# Band anticrossing with a resonant impurity level

**Conventions.** Energies are electron energies, so a valence band curves downward. The host band is $E_M(k)$. The host has $N_c$ cells and one localized state $|R\rangle=N_c^{-1/2}\sum_k e^{-ik\cdot R}|k\rangle$ per cell. A fraction $x$ of the cells, chosen at random, holds an impurity with one extra orbital $|j\rangle$ of bare energy $\varepsilon$, orthogonal to the host states. A real coupling $C$ joins $|j\rangle$ to the host state of its own cell:

$$H=\sum_k E_M(k)|k\rangle\langle k|+\sum_j\varepsilon|j\rangle\langle j|+C\sum_j\big(|R_j\rangle\langle j|+|j\rangle\langle R_j|\big).$$

This is an Anderson model without electron–electron repulsion. Cover each solution until you have answered its prediction question.

## Problem 1. One impurity

Find how a single impurity scatters a host electron of energy $E$.

**Predict:** at which energy will the scattering be resonant: at $\varepsilon$, or at a shifted value?

**Solution.** Eliminating the amplitude on $|j\rangle$ from the Schrödinger equation leaves an energy-dependent potential $u|R_j\rangle\langle R_j|$ in the host, with $u=C^2/(E-\varepsilon)$. Let

$$g(E)=\frac1{N_c}\sum_k\frac1{E-E_M(k)},\qquad E\to E+i0,$$

be the host Green function on one cell. Repeated scattering obeys $t=u+ugt$, so

$$t(E)=\frac{u}{1-ug}=\frac{C^2}{E-\varepsilon-C^2g(E)}.$$

The resonance is shifted from $\varepsilon$ by the real part of $C^2g$. The imaginary part of $C^2g$ gives it a width.

## Problem 2. Many impurities at random sites

Average the host Green function over independent, uniformly distributed sites, keeping the self-energy to first order in $x$.

**Predict:** a single impurity mixes different $k$. Will the averaged Green function still do so?

**Solution.** The scattering operator of all impurities is $\sum_j t|R_j\rangle\langle R_j|$ plus terms that involve two or more different sites. The latter contribute from order $x^2$ on. For one site,

$$\frac1{N_c}\sum_R|R\rangle\langle R|=\frac1{N_c}\,\mathbb 1 ,$$

because the phases $e^{i(k'-k)\cdot R}$ sum to zero unless $k=k'$. With $xN_c$ impurities the averaged operator is $x\,t(E)\,\mathbb 1$, which is diagonal in $k$. To first order in $x$ it is also the self-energy, hence

$$\langle G(k,E)\rangle=\frac1{E-E_M(k)-x\,t(E)}.$$

Now comes the premise that defines the two-level model: $\varepsilon+C^2g(E)$ is replaced by a real constant $E_I$, the resonant impurity level. This drops the width and the energy dependence of the shift. Then

$$\langle G(k,E)\rangle=\left[E-E_M(k)-\frac{C^2x}{E-E_I}\right]^{-1}.$$

## Problem 3. The two branches

Find the poles of $\langle G\rangle$ at fixed $k$.

**Predict:** if one branch is pushed up by some amount, what happens to the other?

**Solution.** A pole requires

$$(E-E_M)(E-E_I)=C^2x,$$

which is the eigenvalue equation of a two-by-two matrix with diagonal $E_M,E_I$ and off-diagonal element $C\sqrt x$. Its roots are

$$E_\pm(k)=\tfrac12\Big\{E_I+E_M(k)\pm\sqrt{[E_I-E_M(k)]^2+4C^2x}\Big\}.$$

Adding them gives $E_++E_-=E_I+E_M$: the two branches are displaced by equal and opposite amounts. Their separation at fixed $k$ is the square root. It is smallest where $E_M(k)=E_I$, and there it equals $2C\sqrt x$ for $C>0$.

## Problem 4. Host character and effective mass

Let $E_M(k)$ have an extremum at $k=0$ with mass $m_M$, defined by $1/m_M=\hbar^{-2}\,d^2E_M/dk^2$. Find the masses $m_\pm$ of the branches there, along the same direction.

**Predict:** does mixing with a level that has no dispersion raise or lower the magnitude of the mass?

**Solution.** Solve the pole equation for the host energy:

$$E_M=E_\pm-\frac{C^2x}{E_\pm-E_I}.$$

Differentiation gives

$$\frac{dE_M}{dE_\pm}=1+\frac{C^2x}{(E_\pm-E_I)^2}\equiv\frac1{Z_\pm}.$$

The same $Z_\pm$ is the residue of $\langle G\rangle$ at the pole, so it is the host fraction of the state. At $k=0$ the first derivative of $E_M$ vanishes, and the chain rule leaves $d^2E_\pm/dk^2=Z_\pm\,d^2E_M/dk^2$. Therefore

$$m_\pm=m_M\left[1+\frac{C^2x}{(E_\pm-E_I)^2}\right].$$

The magnitude of the mass rises, by the factor $1/Z_\pm$.

## Problem 5. Moving the host edge

Pressure raises a conduction edge $E_M$ while $E_I$, $C$ and $x$ are held fixed. Where does $E_-$ go?

**Predict:** will $E_-$ cross $E_I$?

**Solution.** Put $D=E_M-E_I$. Then

$$E_I-E_-=\tfrac12\left(\sqrt{D^2+4C^2x}-D\right)=\frac{2C^2x}{\sqrt{D^2+4C^2x}+D}>0 .$$

There is no crossing. For $D\to+\infty$ the distance falls as $C^2x/D$, so $E_-$ saturates at $E_I$ from below. Its slope with pressure is $Z_-\,dE_M/dp$, and $Z_-\to0$ in this limit.

Reversing the sign of every energy gives the valence-band version: when $E_M\to-\infty$, the upper branch $E_+$ saturates at $E_I$ from above.

## Problem 6. Valence band anticrossing in GaAsBi

Treat a model of GaAs$_{1-x}$Bi$_x$, where $x$ is the fraction of anion sites occupied by Bi. Take one heavy-hole branch along a fixed direction, coupled to one Bi orbital of matching symmetry and decoupled from the other valence branches. Put the host valence maximum at zero:

$$E_M(k)=-\frac{\hbar^2k^2}{2m_h},\qquad E_I=-\Delta .$$

The assumed parameters are a Bi level at depth $\Delta=$ 0.4 eV, a coupling $C=$ 1.5 eV and a host hole mass $m_h=$ 0.5 $m_e$. Find the new valence edge, its hole mass and its host fraction at $x=$ 4 %.

**Predict:** which branch forms the valence edge, and does the edge rise or fall?

**Solution.** The Bi level lies below the host edge, inside the valence band. The highest occupied state of the filled bands is the top of the upper branch, at $k=0$:

$$E_+(0)=\tfrac12\left(-\Delta+\sqrt{\Delta^2+4C^2x}\right)>0 .$$

The edge rises. The steps are:

1. The matrix element is $C\sqrt x=$ 300 meV.
2. The branches at $k=0$ lie at $E_+=$ 161 meV and $E_-=$ −561 meV. Their sum is $-\Delta$, as Problem 3 requires.
3. The hole mass, which is minus the band mass, follows from Problem 4:

$$m_+^{h}=m_h\left[1+\frac{C^2x}{(E_++\Delta)^2}\right].$$

This gives 0.643 $m_e$, and the host fraction is $Z_+=m_h/m_+^h=$ 0.777.

If the conduction edge is held at its host value, the model's band gap shrinks by $E_+(0)$, that is by 161 meV.

**Predict once more:** at half the Bi content, is the edge shift half as large?

**Solution.** The rate of rise is

$$\frac{dE_+(0)}{dx}=\frac{C^2}{\sqrt{\Delta^2+4C^2x}},$$

which decreases with $x$. Since the shift starts from zero at $x=0$, half the content gives more than half the shift. At $x=$ 2 % the model gives 91.5 meV, against 80.3 meV for half of the earlier shift.

Away from $k=0$ the host band descends through the Bi level. At that wavevector the two branches are separated by $2C\sqrt x=$ 600 meV at $x=$ 4 %. Further out, $E_+(k)$ flattens towards $-\Delta$ from above, which is the saturation of Problem 5 with $k$ in the role of pressure.

The anticrossing of the host band with the Bi level is plotted here as $E_\pm(k)$ at $x=$ 4 %, with $\Delta=$ 0.4 eV, $C=$ 1.5 eV and $m_h=$ 0.5 $m_e$ held fixed. The upper branch starts above the host edge and flattens towards the Bi level, while the lower branch starts below that level and approaches the descending host band. The branches are closest at $k=$ 2.29 nm$^{-1}$, where the host band crosses the Bi level.

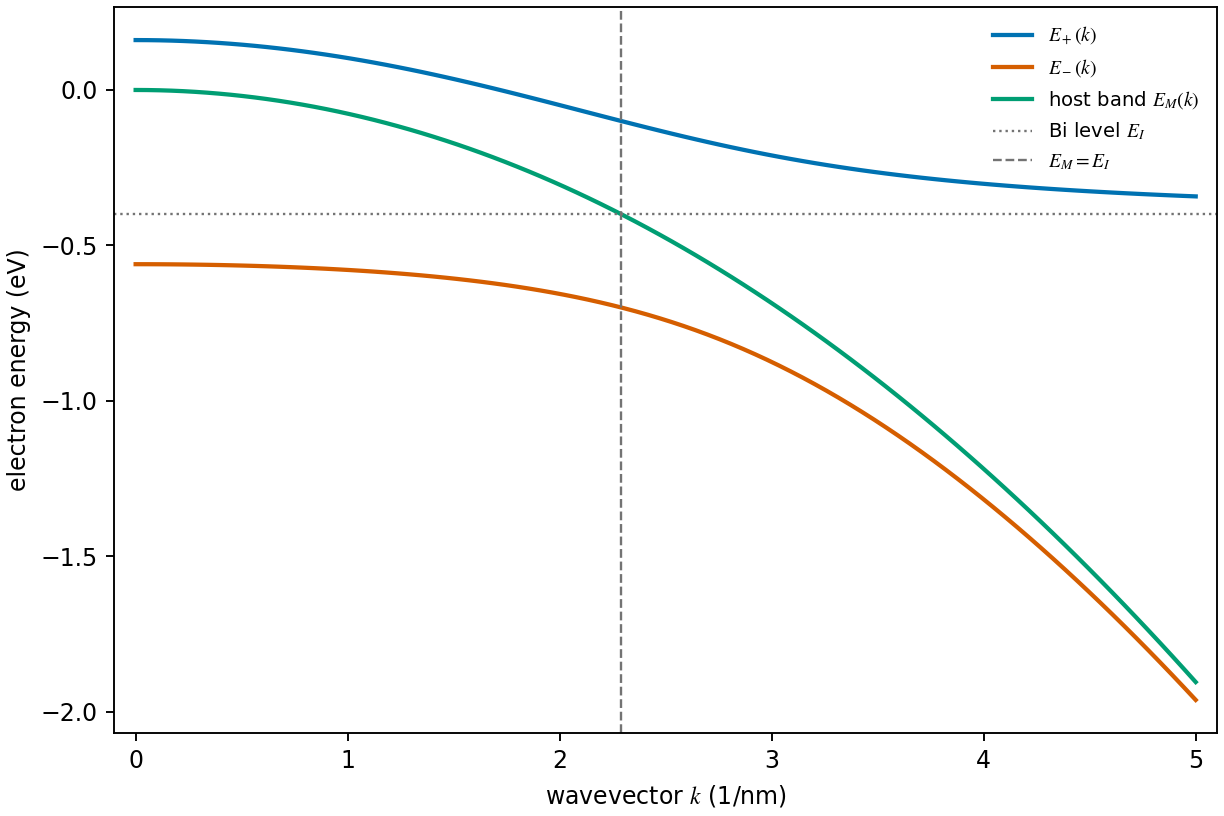

These values belong to the model with its assumed parameters. They rest on a self-energy of first order in $x$, a sharp Bi level, a coupling independent of $k$, and a single decoupled hole branch.